# Stoner parameter and spin susceptibility of a model of bcc iron

## Problem

Two model metals are to serve as layers of a magnetic memory cell: metal A, modelled on bcc Fe, as the magnetic electrode, and metal B as a nonmagnetic contact. Treat both as bulk crystals in the local spin density approximation (LSDA), at zero temperature, with fixed nuclei, collinear spins and no spin–orbit coupling. All densities have the periodicity of the lattice, and volume integrals run over one primitive cell of volume $\Omega$.

**Conventions.** The electron density is $n=n_\uparrow+n_\downarrow$, the spin density is $m=n_\uparrow-n_\downarrow$, and the polarisation is $\zeta=m/n$. The moment per cell is $\mu_B M$, with $M=\int m\,d^3r$. A uniform applied field $B$ couples to the spins with the energy $-bM$, where $b=\mu_B B$ and $\uparrow$ labels the spin whose moment lies along the field. The susceptibility $\chi=dM/db$ at $b=0$ has the unit 1/eV; its dimensionless SI counterpart is $\chi_{\rm SI}=\mu_0\mu_B^2\chi/\Omega$. The Hartree energy is $E_h$ = 27.21 eV and the Bohr radius is $a_0$ = 0.05292 nm, so that $e^2/4\pi\varepsilon_0=E_ha_0$ and $\hbar^2/m_e=E_ha_0^2$.

The unpolarised state has Kohn–Sham orbitals $\psi_{\nu\mathbf k}$, normalised to one in the cell, with energies $E_{\nu\mathbf k}$. With $\langle\dots\rangle$ the average over the Brillouin zone, define

$$N=\sum_\nu\big\langle\delta(E_F-E_{\nu\mathbf k})\big\rangle,\qquad g(\mathbf r)=\frac1N\sum_\nu\big\langle|\psi_{\nu\mathbf k}(\mathbf r)|^2\,\delta(E_F-E_{\nu\mathbf k})\big\rangle .$$

Here $N$ is the density of states **per spin and per cell**, taken to be nonzero and continuous at the Fermi energy $E_F$. The function $g$ is the mean probability density of the states at $E_F$, and $\int g\,d^3r=1$.

**Functional.** The LSDA energy is $E_{xc}=\int n\,\epsilon_{xc}(n,\zeta)\,d^3r$. Its exchange part is Dirac's result for the uniform gas,

$$\epsilon_x=-\frac{3E_ha_0k_F}{4\pi}\,\frac{(1+\zeta)^{4/3}+(1-\zeta)^{4/3}}{2},\qquad k_F=(3\pi^2n)^{1/3}.$$

Correlation is assumed to multiply the curvature $\partial^2\epsilon_x/\partial\zeta^2$ at $\zeta=0$ by the factor $k_F/(k_F+k_c)$, with a constant $k_c$. Setting $k_c=0$ gives exchange alone.

**Cell.** The bcc cell, with $\Omega=a^3/2$ and one atom, is replaced by a sphere of equal volume and radius $R$. With $x=r/\ell$ and $X=R/\ell$, both metals have the assumed profiles

$$g=\frac{x^4e^{-x}}{4\pi\ell^3\,\gamma(7,X)},\qquad n=Zg+\frac{Z_b}{\Omega},\qquad \gamma(7,X)=\int_0^X x^6e^{-x}\,dx .$$

The $Z$ shell electrons stand for the 3s, 3p and 3d electrons and share one radial shape. The $Z_b$ remaining electrons form a uniform background, and deeper shells are left out. All values in the following table are assumed, so the results belong to the model and not to real iron.

| Assumed parameter | Value |
|---|---|
| Lattice constant $a$ | 0.29 nm |
| Decay length $\ell$ | 0.009 nm |
| Shell electrons $Z$ | 14 |
| Background electrons $Z_b$ | 2 |
| Correlation constant $k_ca_0$ | 0.5 |
| Density of states $N_A$ of metal A | 1.5 per eV |
| Density of states $N_B$ of metal B | 0.7 per eV |

The one measured input is the spin moment of bcc Fe, 2.13 $\mu_B$ per atom (compiled value, Ekholm 2018).

**Tasks.**

1. With the trial spin density $m=Mg$, derive the Stoner parameter $I$, a bound on $\chi$ and a criterion for instability.
2. Evaluate $IN$ for the uniform electron gas (jellium).
3. Calculate $I$ for the model cell.
4. Decide whether the unpolarised state of A is unstable. Taking that of B to be stable, bound its susceptibility.
5. Find the mean exchange splitting of A, to first order in $\zeta$, if it carries the measured moment of Fe in the shape $g$.

## Solution

### 1. The variational bound

**Energy to second order.** At $b=0$ the energy is unchanged when all spins are reversed, so it is even in $m$. Its second-order expansion therefore contains no term that couples $m$ to a change of $n$. We may hold $n$ fixed in calculating the linear spin response, and the Hartree and electron–nucleus energies then drop out.

Expanding $\epsilon_{xc}$ in $\zeta=m/n$ gives

$$\Delta E_{xc}=\frac12\int K m^2\,d^3r,\qquad K(\mathbf r)=\frac1n\left.\frac{\partial^2\epsilon_{xc}}{\partial\zeta^2}\right|_{\zeta=0}.\tag{1}$$

The kernel $K$ has the unit of energy times volume.

For the kinetic energy $T_s$, consider noninteracting electrons in the Kohn–Sham potential of the unpolarised state. A weak field $b_s(\mathbf r)$ induces $m=\hat\chi_s b_s$, where $\hat\chi_s$ is a symmetric, positive linear operator that we take to be invertible. This $m$ minimises $\Delta T_s-\int b_s m\,d^3r$, which fixes the quadratic form as $\Delta T_s=\frac12\int m\,\hat\chi_s^{-1}m\,d^3r$. Adding the three contributions,

$$\Delta E[m]=\frac12\int m\,\hat\chi_s^{-1}m\,d^3r+\frac12\int Km^2\,d^3r-b\int m\,d^3r .\tag{2}$$

We call the unpolarised state stable if the quadratic part of Eq. (2) is positive for every nonzero $m$.

**The trial density.** A uniform $b_s$ leaves the orbitals unchanged, lowers every $\uparrow$ level by $b_s$ and raises every $\downarrow$ level by $b_s$. To first order the $\uparrow$ density gains $Nb_sg$ and the $\downarrow$ density loses the same amount, so $E_F$ stays fixed and

$$m=2Nb_s\,g .$$

Integration gives the noninteracting susceptibility $\chi_0=2N$. Read backwards, the same relation says that $\hat\chi_s^{-1}g$ is the constant $1/(2N)$. The kinetic cost of $m=Mg$ is thus $M^2/(4N)$, and Eq. (2) becomes

$$\Delta E(M)=\frac{1-IN}{4N}\,M^2-bM ,\tag{3}$$

where the Stoner parameter, an energy, is

$$I=-2\int Kg^2\,d^3r=-2\int\frac{g^2}{n}\left.\frac{\partial^2\epsilon_{xc}}{\partial\zeta^2}\right|_{\zeta=0}d^3r .\tag{4}$$

**Instability.** If $IN>1$, Eq. (3) is negative at $b=0$ for a small nonzero $M$, and the unpolarised state is unstable. This Stoner criterion is a sufficient condition. The opposite inequality $IN<1$ tests the single shape $g$ and does not establish stability against other shapes.

**Bound.** Suppose that the state is stable, which implies $IN<1$. Equation (2) then has a unique minimum, at the density $m_*$ that solves

$$\hat\chi_s^{-1}m_*+Km_*=b .\tag{5}$$

Multiplying by $m_*$ and integrating shows that the quadratic part of Eq. (2) equals $bM_*/2$, where $M_*=\chi b$. The minimum energy is therefore $-\chi b^2/2$.

The trial energy, Eq. (3), is lowest at $M=2Nb/(1-IN)$, where it equals $-Nb^2/(1-IN)$. It cannot lie below the minimum over all shapes, so

$$\chi\ \ge\ \frac{\chi_0}{1-IN},\qquad \chi_0=2N .\tag{6}$$

To find when equality holds, define the local energy $u(\mathbf r)=-2Kg$, so that $I=\int g\,u\,d^3r$. Inserting $m=Mg$ into Eq. (5) gives $M(1/N-u)=2b$. A uniform $u$ satisfies this equation and makes Eq. (6) an equality. If $u$ varies in space, the trial density is not the minimiser and the inequality is strict.

### 2. Jellium

The spin factor in $\epsilon_x$ has the second derivative $4/9$ at $\zeta=0$, so the exchange curvature is $-E_ha_0k_F/(3\pi)$. With the assumed correlation factor,

$$u=\frac{2E_ha_0}{3\pi}\,\frac{k_F^2}{k_F+k_c}\,\frac gn .\tag{7}$$

In jellium $g=1/\Omega$, so $u$ is uniform and $I=u$. The number of states per spin below wave number $k$ is $\Omega k^3/(6\pi^2)$, and their highest energy is $E_ha_0^2k^2/2$. Differentiating the first with respect to the second gives $N$:

$$I=\frac{2E_ha_0}{3\pi n\Omega}\,\frac{k_F^2}{k_F+k_c},\qquad N=\frac{\Omega k_F}{2\pi^2E_ha_0^2}.$$

The cell volume cancels in the product, and $n=k_F^3/(3\pi^2)$ leaves

$$IN=\frac{1}{\pi(k_F+k_c)a_0}\ \xrightarrow{\ k_c=0\ }\ \frac{1}{\pi k_Fa_0}.\tag{8}$$

With exchange alone the gas is unstable for $k_Fa_0<1/\pi$, that is, for densities below $1/(3\pi^5a_0^3)$ = 7.35 × 10²¹ cm⁻³. With the assumed correlation factor, $IN$ stays below $1/(\pi k_ca_0)$ = 0.637, so a small uniform polarisation raises the energy at every density.

The model cell has $\Omega$ = 0.0122 nm³. Spreading its $Z+Z_b$ electrons uniformly gives $k_Fa_0$ = 1.79. With correlation included, this reference gas has $I$ = 0.506 eV and $N$ = 0.275 per eV, so $IN$ = 0.139.

### 3. The Stoner parameter of the model cell

**Isolated shell.** First set $k_c=0$ and $Z_b=0$ and let $X\to\infty$, so that $\gamma(7,X)\to6!$ and $n=Zg$. Equation (7) then gives

$$I_{\rm shell}=\frac{2E_ha_0}{3\pi}\,\frac{(3\pi^2)^{1/3}}{Z^{2/3}}\int g^{4/3}\,d^3r .$$

The radial integral is $\int_0^\infty x^{22/3}e^{-4x/3}dx=(3/4)^{25/3}\,\Gamma(25/3)$, and hence

$$I_{\rm shell}=C\,\frac{E_ha_0}{Z^{2/3}\ell},\qquad C=\frac{2}{3\pi}\left(\frac{3\pi}{4}\right)^{1/3}\left(\frac34\right)^{25/3}\frac{\Gamma(25/3)}{(6!)^{4/3}} .\tag{9}$$

At fixed $Z$, halving the size of the shell doubles $I_{\rm shell}$. With the data,

$I_{\rm shell}$ = 0.0396 × 1.44 eV nm / (5.81 × 0.009 nm) = 1.09 eV.

**Full cell.** The sphere has $R=(3\Omega/4\pi)^{1/3}$ = 0.143 nm, so $X$ = 15.9 and $\gamma(7,X)$ = 717. Restoring the background and the correlation factor, we write Eq. (4) as

$$I=\int_0^X w(x)\,dx,\qquad w=4\pi\ell^3x^2\,g\,u ,$$

with $u$ from Eq. (7) and $k_F$ evaluated at the local density.

| $x$ | $g\,a_0^3$ | $n\,a_0^3$ | $u$ (eV) | $w$ (eV) |
|---|---|---|---|---|
| 2 | 0.0489 | 0.708 | 0.930 | 0.0112 |
| 4 | 0.106 | 1.51 | 1.26 | 0.1320 |
| 6 | 0.0725 | 1.04 | 1.09 | 0.1756 |
| 8 | 0.0310 | 0.458 | 0.770 | 0.0945 |
| 10 | 0.0102 | 0.168 | 0.465 | 0.0295 |
| 12 | 0.00287 | 0.0646 | 0.227 | 0.0058 |
| 14 | 7.21 × 10⁻⁴ | 0.0344 | 0.0813 | 0.0007 |

The sum of the last column times the step of 2 gives 0.899 eV. Numerical quadrature over the whole sphere gives

**$I$ = 0.899 eV.**

The same quadrature with $k_c=0$ gives 1.06 eV, so the assumed correlation lowers the Stoner parameter by 15 percent.

### 4. The two metals

Both metals have the same $g$ and $n$, and therefore the same $I$. The Stoner criterion is met when $N$ exceeds $1/I$ = 1.11 per eV, counted per spin and per cell.

**Metal A.** The Stoner product is

$IN_A$ = 0.899 eV × 1.5 eV⁻¹ = **1.35**.

It exceeds one, so **the unpolarised state of A is unstable**. The coefficient of $M^2$ in Eq. (3) is −58.2 meV, and it remains negative for any $I$ above $1/N_A$ = 0.667 eV. Equation (6) does not apply to A, because its derivation requires a stable state.

Compared with the reference gas of part 2, metal A has a Stoner parameter larger by a factor of 1.78 and a density of states larger by a factor of 5.46. The density of states thus supplies the larger share of the increase in $IN$.

**Metal B.** Here $IN_B$ = 0.630, and the enhancement factor in Eq. (6) is $1/(1-IN_B)$ = 2.70. The noninteracting susceptibility is $\chi_0=2N_B$ = 1.40 eV⁻¹. The table shows that $u$ varies across the cell, so the bound is strict:

$\chi$ > 2.70 × 1.40 eV⁻¹ = 3.78 eV⁻¹.

The conversion factor to SI is $\mu_0\mu_B^2/\Omega$ = 5.53 × 10⁻⁵ eV, which gives

**$\chi_{\rm SI}$ > 2.09 × 10⁻⁴**,

against 7.74 × 10⁻⁵ for noninteracting electrons.

The lower bound on $\chi$ stays close to $\chi_0=2N$ at small $N$, lies a factor of 2.70 above it at metal B, and diverges as $N$ approaches $1/I$ = 1.11 per eV, just past the right edge of the plot. The curves show Eq. (6), which presumes a stable state, and $\chi_0$ against $N$ on a logarithmic susceptibility axis, with $I$ held at 0.899 eV. Metal A, with $N_A$ = 1.5 per eV, lies beyond the divergence, where the unpolarised state is unstable.

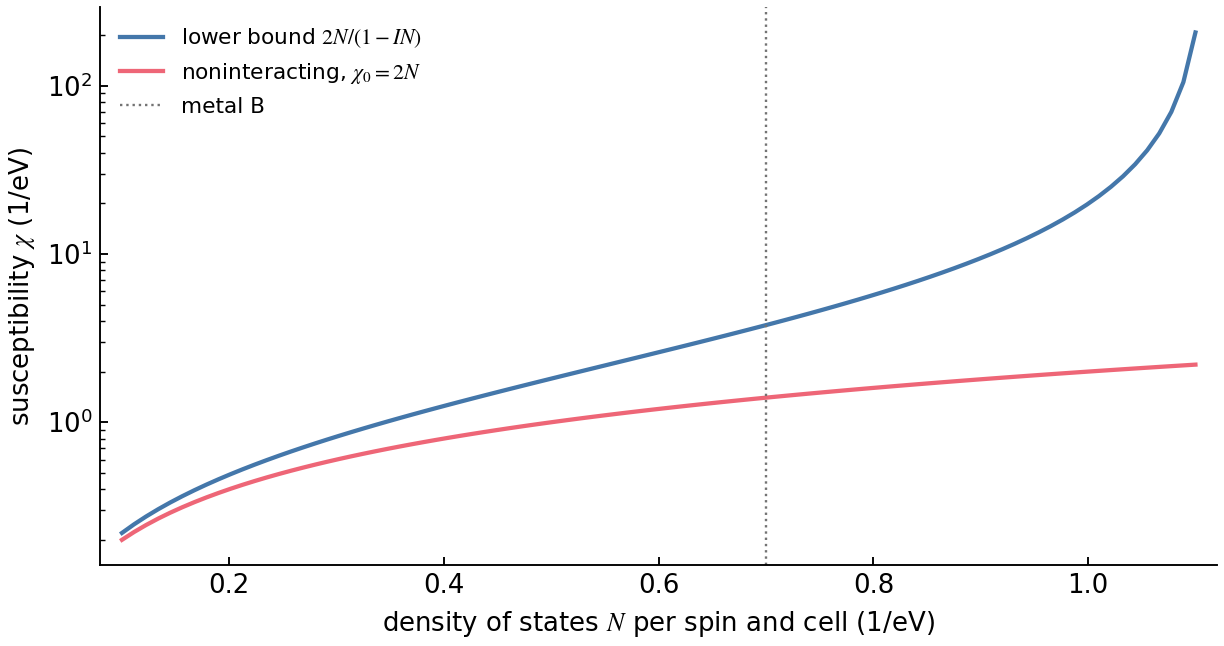

### 5. Exchange splitting of metal A

For $IN>1$ the quadratic energy of Eq. (3) has no minimum, so it does not determine the moment. We take $M$ = 2.13 from the measured value and keep $m=Mg$ at fixed $n$. Because $n>Zg$, the local polarisation $\zeta=Mg/n$ is below $M/Z$ = 0.152 throughout the cell.

The exchange–correlation potentials of the two spins are $v_{\uparrow,\downarrow}=\delta E_{xc}/\delta n\pm\delta E_{xc}/\delta m$. To first order in $\zeta$, Eq. (1) gives

$$v_\downarrow-v_\uparrow=-2Km=M\,u(\mathbf r).$$

In first-order perturbation theory, each level splits by the expectation value of this difference. Averaging over the states at the Fermi energy of the unpolarised metal replaces $|\psi|^2$ by $g$, so the mean splitting is

$$\Delta=M\int g\,u\,d^3r=IM .\tag{10}$$

The Stoner parameter is therefore also the mean splitting per Bohr magneton of moment in the cell. For model metal A,

$\Delta$ = 0.899 eV × 2.13 = **1.92 eV**.